\section*{Void edge length from vacancy and void densities}

\paragraph{Beside the result line.}
A model silicon crystal has the diamond structure with cubic lattice parameter \(a\). It contains \(C\) vacancies per volume, and all of them condense into \(N\) equal regular octahedral voids per volume. For voids many lattice parameters across, the edge of each void is
\begin{equation}
L=\left(\frac{3\,C\,a^{3}}{8\sqrt{2}\,N}\right)^{1/3}.
\label{res}
\end{equation}
Both \(C\) and \(N\) are counts per volume of the whole crystal, voids included. Two derivations follow. The first balances atoms and uses the volume of an octahedron. The second counts emptied lattice sites one shell at a time and uses no volume formula.

\paragraph{Beside the word ``edge''.}
Put the centre of a void at the origin and its vertices at distance \(h\) along the cube axes. The void is then the set \(|x|+|y|+|z|\le h\), and its eight faces lie in the planes \(\pm x\pm y\pm z=h\), which are \(\{111\}\) planes. An edge joins \((h,0,0)\) to \((0,h,0)\), so
\begin{equation}
L=\sqrt{2}\,h .
\label{edge}
\end{equation}
The distance between opposite vertices is \(2h=\sqrt{2}\,L\), and the distance between opposite faces is \(2h/\sqrt{3}=\sqrt{2/3}\,L\). These are three different lengths of one void, and equation (\ref{res}) gives the first of them. The distinction matters when the formula is inverted to
\begin{equation}
C=\frac{8\sqrt{2}\,N L^{3}}{3a^{3}} .
\label{inv}
\end{equation}
If the vertex-to-vertex distance is inserted in place of \(L\), the vacancy concentration comes out too large by the factor \((\sqrt{2})^{3}=2\sqrt{2}\).

\subsection*{First derivation: atom balance and volume}

\paragraph{Where the 8 comes from.}
The cubic cell of the diamond structure has eight corner sites, each shared by eight cells, six face sites, each shared by two cells, and four sites wholly inside. The number of sites per cell is
\begin{equation}
8\cdot\frac{1}{8}+6\cdot\frac{1}{2}+4=8 ,
\end{equation}
so a crystal with every site filled has \(8/a^{3}\) atoms per volume.

\paragraph{What is conserved.}
Take a piece of crystal with fixed outer volume \(V_0\), and let no atom cross its outer surface. Before condensation, \(C V_0\) of its sites are empty. The number of atoms is therefore
\begin{equation}
n_{\mathrm{before}}=\left(\frac{8}{a^{3}}-C\right)V_0 .
\end{equation}
After complete condensation, the voids take up the fraction \(NV\) of the piece, where \(V\) is the volume of one void. The remaining solid has every site filled and the same lattice parameter, which gives
\begin{equation}
n_{\mathrm{after}}=\frac{8}{a^{3}}\,(1-NV)\,V_0 .
\end{equation}
Equating the two numbers removes the large term \(8/a^{3}\) from both sides and leaves
\begin{equation}
V=\frac{C a^{3}}{8N} .
\label{vol}
\end{equation}
The balance is linear in \(C\), so this step contains no expansion for small vacancy concentration. It also gives the total void volume fraction, \(NV=Ca^{3}/8\), which is the fraction of sites that were vacant at the start.

\paragraph{Where the boundary of the void lies.}
A void wall is a layer of atoms, so the volume \(V\) needs a convention. The expression for \(n_{\mathrm{after}}\) supplies it: the boundary is placed such that the solid has its full density \(8/a^{3}\) right up to it. With this convention \(V\) is the volume that the missing atoms would fill as perfect crystal.

\paragraph{Where the 3 and the root of 2 come from.}
Cut the octahedron at height \(z\) above its central plane. The cross-section is the square \(|x|+|y|\le h-|z|\), whose side is \(\sqrt{2}\,(h-|z|)=L-\sqrt{2}\,|z|\) by equation (\ref{edge}). The upper and lower halves contribute equally, and the volume is
\begin{equation}
V=2\int_{0}^{L/\sqrt{2}}\left(L-\sqrt{2}\,z\right)^{2}dz
=2\left[-\frac{(L-\sqrt{2}\,z)^{3}}{3\sqrt{2}}\right]_{0}^{L/\sqrt{2}}
=\frac{\sqrt{2}}{3}\,L^{3} .
\label{oct}
\end{equation}

\paragraph{Closing the first route.}
Equations (\ref{vol}) and (\ref{oct}) describe the same volume, so
\begin{equation}
\frac{\sqrt{2}}{3}\,L^{3}=\frac{C a^{3}}{8N}
\quad\Longrightarrow\quad
L^{3}=\frac{3\,C a^{3}}{8\sqrt{2}\,N} .
\end{equation}
The cube root is equation (\ref{res}).

\subsection*{Second derivation: counting emptied sites}

\paragraph{Coordinates for the count.}
Measure positions in units of \(a/2\) along the cube axes. The diamond structure then consists of two sublattices. The first contains the integer points \((p,q,r)\) with \(p+q+r\) even. The second contains the same points shifted by \((\frac12,\frac12,\frac12)\). Centre the void on a site of the first sublattice and empty every site \((u,v,w)\) with
\begin{equation}
|u|+|v|+|w|\le M ,
\end{equation}
where \(M\) is a positive even integer. The vertices of this octahedron are themselves sites, at distance \(Ma/2\) from the centre. The edge between vertex sites is
\begin{equation}
L_M=\frac{M a}{\sqrt{2}} .
\label{LM}
\end{equation}

\paragraph{First sublattice: the size of a shell.}
Let shell \(k\ge 1\) be the set of integer points with \(|p|+|q|+|r|=k\). In a plane, \(|p|+|q|=j\) has \(4j\) integer solutions for \(j\ge1\) and one solution for \(j=0\). The plane \(r=0\) contributes \(4k\) points to the shell. Each \(j\) from 0 to \(k-1\) occurs in two planes, \(r=\pm(k-j)\). The shell therefore has
\begin{equation}
4k+2\left(1+\sum_{j=1}^{k-1}4j\right)=4k+2+4k(k-1)=4k^{2}+2
\end{equation}
points. Changing the sign of an integer does not change its parity, so \(p+q+r\) is even exactly when \(k\) is even. Even shells thus belong wholly to the first sublattice, and odd shells contain none of its sites. With \(M=2m\) and the single centre site included, the number of emptied sites is
\begin{equation}
A_M=1+\sum_{j=1}^{m}\left(16j^{2}+2\right)
=\frac{(M+1)(2M^{2}+4M+3)}{3} .
\label{A}
\end{equation}

\paragraph{Second sublattice: why half of the sign choices drop out.}
Here the coordinates have absolute values \(i+\frac12\), \(j+\frac12\), \(l+\frac12\) with non-negative integers \(i,j,l\). Their sum is \(k+\frac32\), where \(k=i+j+l\). For given \(k\) there are \((k+1)(k+2)/2\) such triples, and each allows eight choices of sign. Reversing the sign of one coordinate changes it by an odd integer, such as \(2i+1\), and so changes the parity of \(p+q+r\). Four of the eight choices therefore satisfy the parity condition, and the shell has \(2(k+1)(k+2)\) sites. The condition \(k+\frac32\le M\) means \(k\le M-2\), which gives
\begin{equation}
B_M=\sum_{k=0}^{M-2}2(k+1)(k+2)=\frac{2M(M^{2}-1)}{3} .
\label{B}
\end{equation}

\paragraph{The complete count.}
Adding equations (\ref{A}) and (\ref{B}) gives the number of vacancies in a complete octahedron:
\begin{equation}
n_M=A_M+B_M=\frac{4M^{3}+6M^{2}+5M+3}{3} .
\label{nM}
\end{equation}
The cubic term dominates for large \(M\). Each sublattice supplies half of it, \(2M^{3}/3\).

\paragraph{From whole shells to any number of vacancies.}
Each void receives \(n=C/N\) vacancies, and this number need not equal one of the \(n_M\). Let \(n\) be at least \(n_2\), and choose the even \(M\) for which \(n_M\le n<n_{M+2}\). The void then contains a complete octahedron of edge \(L_M\), and the vacancies left over occupy part of the next shells. Equation (\ref{nM}) gives
\begin{equation}
\frac{4}{3}(M+1)^{3}-n_M=\frac{6M^{2}+7M+1}{3}>0 ,
\end{equation}
and all its coefficients are positive, so \(n_M\) lies between \(4M^{3}/3\) and \(4(M+1)^{3}/3\). Applying the lower bound at \(M\) and the upper bound at \(M+2\) yields
\begin{equation}
M<\left(\frac{3n}{4}\right)^{1/3}<M+3 .
\label{bound}
\end{equation}

\paragraph{Closing the second route.}
Multiply equation (\ref{bound}) by \(a/\sqrt{2}\) and insert \(n=C/N\). The cube of the middle term becomes
\begin{equation}
\frac{a^{3}}{2\sqrt{2}}\cdot\frac{3C}{4N}=\frac{3\,C a^{3}}{8\sqrt{2}\,N} ,
\end{equation}
which is \(L^{3}\) of equation (\ref{res}). Hence
\begin{equation}
L_M<L<L_M+\frac{3a}{\sqrt{2}} .
\label{fin}
\end{equation}
The formula and the edge of the complete octahedron differ by less than \(3a/\sqrt{2}\), whatever the size of the void. Their ratio tends to 1 as \(L/a\) grows, which proves the result a second time and bounds the effect of the discrete lattice.

How closely does the formula match the edge of a complete octahedron when the void is small? The figure shows both edges in units of \(a\) against the number of vacancies per void, \(n=C/N\), with a point for each complete octahedron, where \(n=n_M\). The formula exceeds the counted edge by 29 percent at the first point and by 3.7 percent at the last, so the points close in on the line from below.

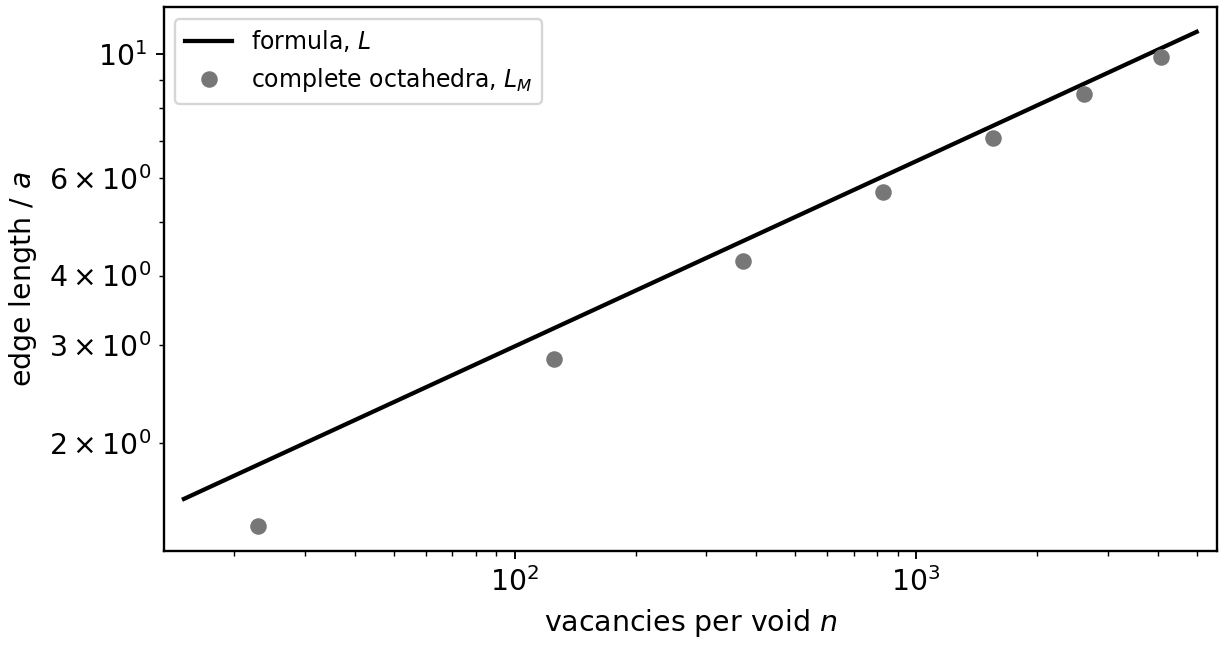

\subsection*{The slow-cooled crystal}

\paragraph{Numbers for the formula.}
The slow-cooled crystal has a given void density of 200 thousand per cubic centimetre. The model takes an assumed lattice parameter of 0.54 nm and an assumed vacancy concentration of 100 per cubic micrometre. Each void then collects 500 million vacancies, and equation (\ref{res}) gives an edge of 275.4 nm. The vertex-to-vertex distance is 389 nm. These lengths belong to the model, since they rest on the assumed \(C\) and \(a\).

\paragraph{The same void, counted.}
For this number of vacancies the largest complete octahedron has \(M=\)~720, and its edge by equation (\ref{LM}) is 274.9 nm. The interval allowed by equation (\ref{fin}) is 1.15 nm wide, and the formula's value lies inside it.

\paragraph{Where the cooling enters.}
Neither derivation contains a time or a cooling rate. The thermal history acts on \(L\) through the final void density and the amount condensed. At fixed \(C\), eight times as many voids have half the edge. At fixed \(N\), if one eighth of the vacancies condenses and the rest stays dispersed, the edge is also halved, because \(C\) in equation (\ref{res}) is then replaced by the condensed part.

\paragraph{Beside the word ``equal''.}
Let the voids have different edges \(\ell\), all with the same octahedral shape. The total void volume fixes the mean of \(\ell^{3}\), so equation (\ref{res}) gives \(L=\langle \ell^{3}\rangle^{1/3}\). The cube is convex for positive \(\ell\), and Jensen's inequality makes this \(L\) at least as large as the mean edge \(\bar\ell\). For a population with half the voids at \(\bar\ell(1-s)\) and half at \(\bar\ell(1+s)\),
\begin{equation}
L=\bar\ell\,\left(1+3s^{2}\right)^{1/3} .
\end{equation}
With an assumed spread \(s=\)~0.2 and the same \(C\), \(N\) and \(a\), the mean edge is 265 nm.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes take regular octahedra of equal size and complete condensation into them. Both give every void the same share of the vacancies, and both use one lattice parameter throughout.

\paragraph{The atom balance.}
The first route assumes that no atom crosses the outer surface, that the outer volume stays fixed, and that the solid left between the voids has every site filled and no extra atoms. It treats the solid as a continuum of density \(8/a^{3}\) up to the void boundary. The crystal structure enters through this density alone, so the orientation of the octahedra plays no part.

\paragraph{The site count.}
The second route assumes that every vacancy becomes one empty site of a void, with none lost to surfaces or to interstitial atoms. It needs the positions of the sites, faces parallel to \(\{111\}\), a centre on a lattice site, and shells filled in order. In return it needs neither the mean density nor the volume of an octahedron, and the continuum formula emerges as its limit for large \(L/a\).